# Resonant pinning of a polaron level in a magnetic field

**Student:** At $\omega_c=\omega$ the Landau level $n=1$ has the same energy as the level $n=0$ plus one optical phonon. Two degenerate states repel by their coupling matrix element, which goes as $\sqrt\alpha$. Why should I believe in $\alpha^{2/3}$?

**Lecturer:** Because the second partner is a continuum: after emitting the phonon the electron can move along the field. Let me state the premises.

1. One electron without spin sits in an isotropic parabolic band of mass $m$, with the field $B$ along $z$. Its energies are $E_n+\hbar^2k_z^2/2m$, with $E_n=(n+\tfrac12)\hbar\omega_c$ and $\omega_c=eB/m$, where $e>0$.
2. The longitudinal optical phonons have one frequency $\omega$. The temperature is zero, and the phonon vacuum has zero energy.
3. The coupling is Fröhlich's, $\sum_{\mathbf q}(V_{\mathbf q}e^{i\mathbf q\cdot\mathbf r}b_{\mathbf q}+\text{h.c.})$, in a volume $\mathcal V$:
$$|V_{\mathbf q}|^2=\frac{4\pi\alpha r_0(\hbar\omega)^2}{\mathcal V q^2},\qquad r_0=\sqrt{\frac{\hbar}{2m\omega}},$$
$$\alpha=\frac{e^2}{4\pi\varepsilon_0\hbar}\sqrt{\frac{m}{2\hbar\omega}}\left(\frac1{\varepsilon_\infty}-\frac1{\varepsilon_s}\right).$$
4. We keep the level $n=1$, $k_z=0$ without phonons, and the level $n=0$ with one phonon. All other states are dropped, which defines the model.

Energy is measured from the emission threshold, and the detuning is that of the bare level:
$$y=\frac{E-E_0-\hbar\omega}{\hbar\omega},\qquad d=\frac{E_1-E_0-\hbar\omega}{\hbar\omega}=\frac{\omega_c}{\omega}-1 .$$

## The matrix element

**Student:** Landau levels are hugely degenerate. Doesn't that spoil a description with one discrete state?

**Lecturer:** Split the in-plane position into guiding centre $\mathbf R$ and cyclotron coordinate $\boldsymbol\eta$, which commute. With the magnetic length $l=\sqrt{\hbar/m\omega_c}$ and the Landau ladder operator $c$,
$$\mathbf q\cdot\boldsymbol\eta=\beta c^\dagger+\beta^*c,\qquad |\beta|^2=\frac{l^2q_\perp^2}{2}\equiv t .$$
Emission of phonon $\mathbf q$ multiplies the guiding-centre state by the unitary factor $e^{-i\mathbf q\cdot\mathbf R}$. Reabsorption of the same phonon multiplies it by the inverse. The electron returns to the guiding-centre state it had, so each such state gives its own separate problem.

For the cyclotron part, the commutator $[c,c^\dagger]=1$ gives
$$e^{-i(\beta c^\dagger+\beta^*c)}=e^{-t/2}e^{-i\beta c^\dagger}e^{-i\beta^*c}.$$
Between $n=1$ and $n=0$ the left factor contributes 1 and the right factor contributes its linear term. Hence
$$|\langle0|e^{-i\mathbf q\cdot\boldsymbol\eta}|1\rangle|^2=t\,e^{-t}.$$

## Eliminating the phonon states

**Lecturer:** Write the state as $A|1\rangle+\sum_{\mathbf q}B_{\mathbf q}|\mathbf q\rangle$. Here $|\mathbf q\rangle$ contains the phonon $\mathbf q$ and an electron in $n=0$ with $k_z=-q_z$. With $|g_{\mathbf q}|^2=|V_{\mathbf q}|^2te^{-t}$, the Schrödinger equation reads
$$(E-E_1)A=\sum_{\mathbf q}g_{\mathbf q}^*B_{\mathbf q},$$
$$\left(E-E_0-\hbar\omega-\frac{\hbar^2q_z^2}{2m}\right)B_{\mathbf q}=g_{\mathbf q}A .$$
Solve the second line for $B_{\mathbf q}$, insert it in the first and divide by $\hbar\omega$. Since $\hbar^2/2m=\hbar\omega r_0^2$,
$$y-d=\sigma(y),\qquad \sigma(y)=\frac{1}{(\hbar\omega)^2}\sum_{\mathbf q}\frac{|V_{\mathbf q}|^2\,t\,e^{-t}}{y-r_0^2q_z^2}.$$

**Student:** That is second-order perturbation theory, and it blows up at resonance.

**Lecturer:** It would be if $y$ on the right were replaced by $d$. Here $y$ is the unknown energy itself, and within premise 4 the elimination involved no expansion in $\alpha$.

Take $y=-s^2$ with $s>0$, below threshold. Replace the sum by $\mathcal V/(2\pi)^3\int d^3q$. Use $d^2q_\perp\to(2\pi/l^2)\,dt$ after the angular integral, $p=r_0q_z$ and $P=r_0q_\perp$. Because $r_0^2/l^2=\omega_c/2\omega$, we have $P^2=t\,\omega_c/\omega$, and
$$\sigma=-\frac{\alpha}{2\pi}\frac{\omega_c}{\omega}\int_0^\infty\!dt\,t\,e^{-t}\int_{-\infty}^{\infty}\frac{dp}{(P^2+p^2)(p^2+s^2)} .$$
Partial fractions turn the inner integral into
$$\frac{1}{P^2-s^2}\left(\frac{\pi}{s}-\frac{\pi}{P}\right)=\frac{\pi}{Ps(P+s)} .$$
The factor $t\,\omega_c/\omega=P^2$ then leaves
$$\sigma=-\frac{\alpha}{2s}F(s),\qquad F(s)=\int_0^\infty dt\,e^{-t}\frac{P}{P+s}.$$

**Student:** So you still have an integral that depends on the field. The simple law has none.

**Lecturer:** Look at its distance from 1:
$$0<1-F=\int_0^\infty dt\,e^{-t}\frac{s}{P+s}<s\int_0^\infty dt\,\frac{e^{-t}}{P}=s\sqrt{\frac{\pi\omega}{\omega_c}} .$$
When $s\sqrt{\pi\omega/\omega_c}\ll1$ we may set $F=1$. The magnetic length then drops out:
$$\boxed{\,y-d=-\frac{\alpha}{2\sqrt{-y}}\,}$$
The inverse square root comes from the free motion along $z$.

## The lower branch

**Lecturer:** Abbreviate $a=\alpha/2$. With $y=-s^2$ the boxed equation becomes
$$s^3+d\,s=a .$$
At resonance, $d=0$, so $s=a^{1/3}$ and
$$y_-=-\left(\frac{\alpha}{2}\right)^{2/3}.$$

**Student:** And my two-level argument?

**Lecturer:** Give all the phonon states one energy and a total squared coupling $g^2\propto\alpha$, in units of $(\hbar\omega)^2$. Then $y-d=g^2/y$, and resonance gives $y=\pm g\propto\sqrt\alpha$. In the continuum the right side is $-a/\sqrt{-y}$ instead. Balancing $|y|$ against $\alpha|y|^{-1/2}$ gives $|y|^{3/2}\propto\alpha$.

**Student:** You assumed small $s$ to get the law, then used the law to get $s$. That sounds circular.

**Lecturer:** Put $F$ back. At resonance $s^3=aF(s)$ with $0<F<1$, so $s<a^{1/3}$ before any approximation. As $\alpha\to0$, $s$ is forced to zero, the bound forces $F\to1$, and $y_-/a^{2/3}\to-1$. The law is the leading term for small $\alpha$.

**Student:** How much of this state is still the original Landau level?

**Lecturer:** Normalise it. The amplitudes $B_{\mathbf q}$ contribute $-|A|^2\,d\sigma/dy$ to the norm, because differentiating each denominator squares it with a minus sign. So
$$Z=|A|^2=\frac{1}{1-d\sigma/dy}=\frac{1}{1+a/(2s^3)} .$$
At resonance $s^3=a$, and $Z=2/3$, whatever the value of $\alpha$ in the boxed equation.

## The upper branch

**Student:** A two-level system would put the other half at $+g$. Your cubic at $d=0$ has one positive root. Where is the upper branch?

**Lecturer:** For $y>0$ the electron can really emit a phonon, so the denominators vanish inside the continuum. The response to a cause in the past requires $E\to E+i0$. In the upper half of the $y$ plane, the root $s=\sqrt{-y}$ with positive real part has negative imaginary part. On approaching the positive axis it becomes
$$s=-i\sqrt y ,$$
and the equation continued downward through that axis reads
$$y-d=-\frac{a}{-i\sqrt y}=-\frac{ia}{\sqrt y}.$$
At $d=0$ this is $(\sqrt y)^3=-ia$. The root connected to this continuation has $\sqrt y=a^{1/3}e^{-i\pi/6}$, hence
$$y_+=\left(\frac{\alpha}{2}\right)^{2/3}e^{-i\pi/3}.$$

**Student:** Why not $e^{+i\pi/3}$? The cubic $s^3=a$ has that solution too.

**Lecturer:** The three roots are $s=a^{1/3}$ and $s=a^{1/3}e^{\pm2\pi i/3}$. The continuation from above moves $s$ from the quadrant with positive real and negative imaginary part, across the negative imaginary axis, into the quadrant where both parts are negative. That selects $e^{-2\pi i/3}$, and $y=-s^2$ then has phase $-\pi/3$. The conjugate root belongs to the continuation from below.

With time dependence $e^{-iEt/\hbar}$, the squared modulus of this pole's contribution falls as $e^{-\Gamma t}$, where
$$\Gamma=-2\omega\,\mathrm{Im}\,y_+=\sqrt3\left(\frac{\alpha}{2}\right)^{2/3}\omega .$$

**Student:** You set $F=1$ again, now at complex $s$. Your bound was for positive $s$.

**Lecturer:** Along the direction $s=|s|e^{-2\pi i/3}$ we have $|P+s|\ge P\sin(2\pi/3)=\sqrt3P/2$. The same estimate gives $|1-F|\le(2/\sqrt3)|s|\sqrt{\pi\omega/\omega_c}$, so the correction again vanishes with $|s|$.

**Student:** Is the real part of $y_+$ then the position of the peak?

**Lecturer:** Compute the spectrum of the discrete level. For $y>0$ and $d=0$,
$$\mathcal A(y)=-\frac1\pi\,\mathrm{Im}\,\frac{1}{y+ia/\sqrt y}=\frac{1}{\pi}\frac{a\sqrt y}{y^3+a^2}.$$
Setting the derivative to zero gives $y^3+a^2=6y^3$, so the maximum is at $y=5^{-1/3}a^{2/3}$. The pole has real part $a^{2/3}/2$, which is a different number. With $u=y^{3/2}$ the total weight is
$$\int_0^\infty\mathcal A\,dy=\frac{2}{3\pi}\int_0^\infty\frac{a\,du}{u^2+a^2}=\frac13 .$$
Together with $Z=2/3$ this accounts for the whole level.

## Pinning at larger field

**Student:** Now raise the field. The bare level moves above threshold. Surely the lower branch eventually crosses it?

**Lecturer:** For $d>0$ the function $s^3+ds$ rises from 0 without bound, so it equals $a$ at one positive $s$. The corresponding $y=-s^2$ is negative for every finite $d$. Write the cubic as
$$s=\frac{a}{d+s^2}.$$
This shows $s<a/d$. If $d\gg\alpha^{2/3}$, then $s^2/d<a^2/d^3\ll1$, and $s^2$ can be dropped beside $d$:
$$y_-\simeq-\left(\frac{\alpha}{2d}\right)^2 .$$
The branch approaches the threshold from below: that is the pinning.

The positive root of the cubic $s^3+ds=a$ gives the lower branch $y_-=-s^2$, plotted here against the detuning together with the bare level, with $\alpha$ fixed at 0.0693, the value for the HgCdTe model below. The bare level crosses the threshold at $d=0$, while the lower branch bends away from it and flattens out beneath the threshold.

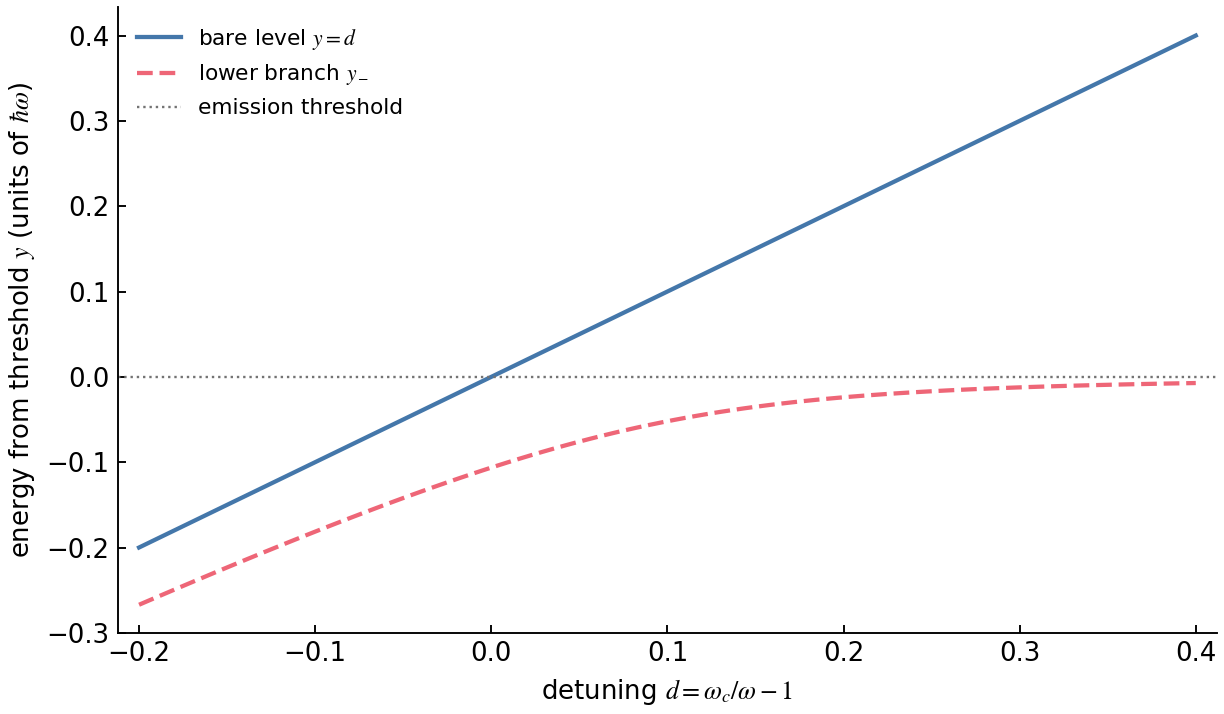

**Student:** But if the level has moved away, what is being pinned?

**Lecturer:** Insert $s\simeq a/d$ in $Z$. It becomes $Z\simeq2a^2/d^3$, which tends to zero. The pinned state is increasingly an electron in $n=0$ bound to one phonon, and its share of the original level fades.

## A HgCdTe model with a small band mass

**Student:** Put numbers to it.

**Lecturer:** Take a model of the HgCdTe kind that obeys the four premises. Its parameters are all assumed: $m=0.01\,m_e$, $\hbar\omega=17$ meV, $\varepsilon_\infty=12$ and $\varepsilon_s=17$. The definition of $\alpha$ gives $\alpha=0.0693$, and the resonance condition gives $B=m\omega/e=1.47$ T.

At that field the leading law yields:

| Quantity | Value |
|---|---|
| Lower branch below threshold | 1.81 meV |
| Real part of upper pole above threshold | 0.904 meV |
| Imaginary part of upper pole | −1.57 meV |
| Decay time $1/\Gamma$ | 210 fs |

**Student:** Is $\alpha$ small enough here to set $F=1$?

**Lecturer:** Test it by solving $s^3=aF(s)$ by repeated substitution at the same field. The lower branch then lies 1.44 meV below threshold, which is 0.794 times the leading value. The $\alpha^{2/3}$ law therefore overestimates the shift in this two-channel model.

Now raise the field to 2.64 T, where $d=0.8$. The bare level is 13.6 meV above threshold, while the pinning formula puts the lower branch 0.0319 meV below it. The cubic gives 0.0318 meV.

**Student:** And the small mass?

**Lecturer:** With the other parameters fixed, $\alpha\propto\sqrt m$. The leading resonant shift therefore scales as $m^{1/3}$, while the resonance field $B=m\omega/e$ scales as $m$. Halving the mass halves the field but multiplies that shift by 0.794.